On the premises. Place identical atoms on a line at spacing a, each with one real, normalised orbital. The one-electron Hamiltonian has diagonal elements α and nearest-neighbour elements β. Neighbouring orbitals have overlap S, and more distant elements are set to zero. The chain is infinite unless a length is named. Coefficients exp(inθ) on site n, with θ = ka, reduce the secular equations to α + 2β cos θ = E(1 + 2S cos θ), so

E = (α + 2β cos θ)/(1 + 2S cos θ).

Reversing every second orbital reverses β and S together and shifts θ by π, so we may take S ≥ 0.

On counting parameters. A shift of the energy zero that adds V to E and α adds VS to β. The combination t = αS − β is unchanged, and

E − α = −2t cos θ/(1 + 2S cos θ).   (1)

This contains one energy t, one length a and one pure number S. Energy differences therefore scale as t, velocities as ta/ħ and masses as ħ²/(ta²), each times a function of S. At t = 0 the band is flat, and reversing t mirrors it about α. We take t > 0.

On the bound S < 1/2. The denominator of (1) is the squared norm per site of the Bloch sum. It must be positive at θ = π, which requires S < 1/2. An open chain of N atoms has standing waves with θ = jπ/(N + 1), j = 1, …, N, so its bound is

S < 1/[2 cos(π/(N + 1))] = 1/2 + π²/[4(N + 1)²] + …

This falls from 1 for the dimer to 1/2 for a long chain.

On the width. The slope dE/dθ = 2t sin θ/(1 + 2S cos θ)² is positive for 0 < θ < π. The bottom thus lies 2t/(1 + 2S) below α and the top 2t/(1 − 2S) above it. Their sum is the width W, and the ratio of upper to lower extent is A:

W = 4t/(1 − 4S²),   A = (1 + 2S)/(1 − 2S).

On small S. Expanding gives

E − α = −2t cos θ + 2tS(1 + cos 2θ) + O(S²),
A = 1 + 4S + …,   W = 4t(1 + 4S² + …).

At fixed t and α, both edges rise by 4tS at first order, so overlap skews the band before it widens it. Accordingly A reaches 2 at S = 1/6, whereas W reaches twice 4t at S = 1/√8 = 0.354.

On the hidden range. For S > 0, equation (1) reads

E = α − t/S + (t/S)/(1 + 2S cos θ).   (2)

Put ρ = √(1 − 4S²) and λ = 2S/(1 + ρ). Summing a geometric series over n ≥ 1 shows that 1/(1 + 2S cos θ) = [1 + 2Σ(−λ)ⁿ cos nθ]/ρ. Hence E = Ē + 2Σhₙ cos nθ, with

Ē = α + (t/S)(1/ρ − 1),   hₙ = t(−λ)ⁿ/(Sρ).

This is the band of an orthogonal chain with hoppings hₙ to all neighbours. For small S, h₁ = −t(1 + 3S² + …) and h₂ = tS + …. Their magnitudes decay as exp(−na/ℓ), where

ℓ = a/ln(1/λ) = a/arcosh(1/(2S)).

The crossover from short to long range, ℓ = a, lies at S = 1/(2 cosh 1) = 0.324.

On S near 1/2. With δ = 1 − 2S small and t fixed,

W = 2t/δ + t + O(δ),   ℓ = [a/√(2δ)](1 − 5δ/12 + …).

For θ = π − q with q² of order δ, equation (2) gives E − α ≈ 2t/(δ + q²/2). The diverging part of the band is a Lorentzian peak of half-width √(2δ) in θ, or 1/ℓ in k to leading order.

On the band edges. Near the bottom,

E − E(0) = [tθ²/(1 + 2S)²]·[1 + (10S − 1)θ²/(12(1 + 2S)) + …].

The leading correction to the parabola changes from negative to positive at S = 1/10. The masses ħ²/(d²E/dk²) are ħ²(1 + 2S)²/(2ta²) at the bottom and −ħ²(1 − 2S)²/(2ta²) at the top. Their magnitudes differ by the factor A².

On half filling. Take one electron per atom, with independent electrons of both spins at zero temperature. They fill |θ| < π/2, so the Fermi energy is α and the Fermi velocity is 2ta/ħ, both independent of S at fixed t. The sum of occupied levels per atom, measured from α, is

ε = (2/π)∫(E − α)dθ = −(t/S)[1 − 2 arccos(2S)/(πρ)],

where the integral runs from 0 to π/2. Its limits are

ε = −4t/π + 2tS + … for small S,
ε = −2t(1 − 2/π) − 2t(1 − 8/(3π))δ + … for small δ.

Thus ε stays finite while W diverges, because the peak lies in the empty half of the band.

On the sodium chain. Model the 3s band at a = 3.7 Å with an assumed α = −5 eV, measured from the vacuum level. Assume a Slater orbital proportional to r² exp(−ζr/a₀), with a₀ the Bohr radius and ζ = 0.85, and the Wolfsberg–Helmholz rule β = KαS with an assumed K = 1.75. The rule is tied to this energy zero and gives t = (K − 1)|α|S. All numbers below belong to this model.

Let r₁ and r₂ be the distances from two neighbouring nuclei, and set u = (r₁ + r₂)/a, w = (r₁ − r₂)/a and p = ζa/a₀. Integration over u ≥ 1 and −1 ≤ w ≤ 1 gives

S(p) = [p⁷/(2·6!)] ∬(u² − w²)³ exp(−pu) du dw
= exp(−p)(1 + p + 7p²/15 + 2p³/15 + 2p⁴/75 + p⁵/225 + p⁶/(7·15²)).

Here p = 5.94 and S = 0.382, beyond all four crossovers in S found above. The results are:

t = 1.43 eV and W = 13.8 eV, against 4t = 5.73 eV
Bottom at −6.62 eV, top at 7.15 eV, A = 7.48
Range ℓ = 4.83 Å
Edge masses 0.605 and −0.0108 electron masses
Fermi velocity 1.61 × 10⁶ m/s, and ε = −1.16 eV

On the spacing. The derivative dS/dp is −exp(−p) times a polynomial with positive coefficients, so S falls steadily from 1 to 0 as a grows. The width is

W = 4(K − 1)|α|S/(1 − 4S²).

At large spacing it follows S = p⁶ exp(−p)(1 + 7/p + …)/(7·15²). This asymptotic form needs p ≫ 7, which the chosen spacing does not meet. On compression the denominator has doubled the width at a = 3.85 Å, and it vanishes at a_c = 3.13 Å. Smaller spacings violate S < 1/2. Just above a_c, δ ≈ 2|dS/da|(a − a_c), so

W ≈ C/(a − a_c),   C = (K − 1)|α|/(2|dS/da|) = 8.67 eV Å,

with the derivative taken at a_c. The local scaling exponent is

d ln W/d ln a = [(1 + 4S²)/(1 − 4S²)] d ln S/d ln a,

which equals −7.24 at 3.7 Å.

On the origin of the pole. Restore the second-neighbour overlap S₂ = S(2p), with Hamiltonian element KαS₂. The same Bloch sum gives

E = Kα + (K − 1)|α|/σ(θ),   σ(θ) = 1 + 2S cos θ + 2S₂ cos 2θ.

Now σ(π) = δ + 2S₂, which at a_c equals 0.135 instead of zero. The pole at a_c is therefore produced by the truncation to nearest neighbours. That truncation describes the band top when 2S₂ ≪ δ, and the crossover 2S₂ = δ lies at a = 3.35 Å.

At 3.7 Å, δ = 0.236 and 2S₂ = 0.0507. Since S > 4S₂, σ is still monotonic between 0 and π, so the edges remain at these points. Second neighbours lower the bottom by 0.059 eV and the top by 2.8 eV, leaving a width of 11.0 eV.

At which spacings can the nearest-neighbour width be trusted? The plot compares W with 4t and with the width including second neighbours, at fixed α = −5 eV, ζ = 0.85 and K = 1.75. The three merge at large spacing, and on compression both widths rise well above 4t, but near the crossover at 3.35 Å they part strongly: W climbs towards its pole at a_c, just left of the plotted range, while the width with second neighbours stays finite.

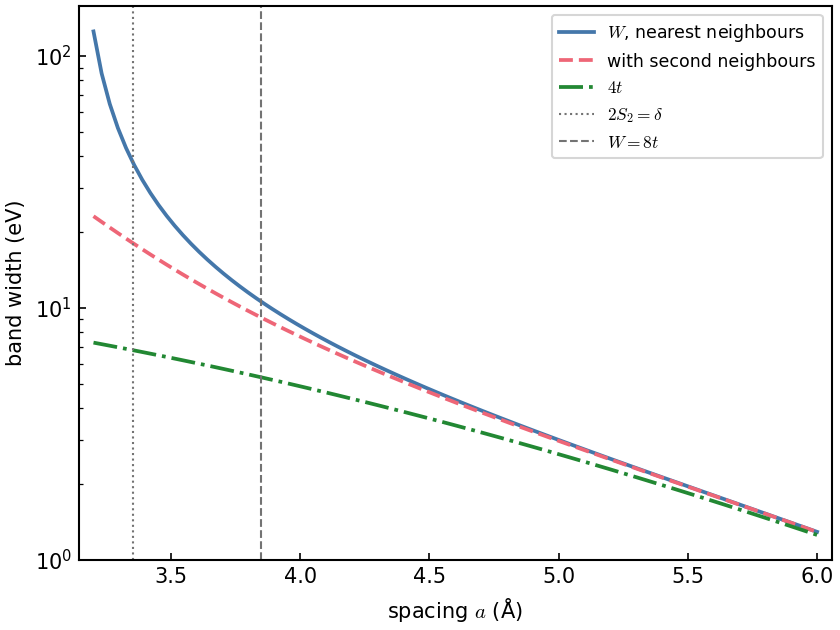

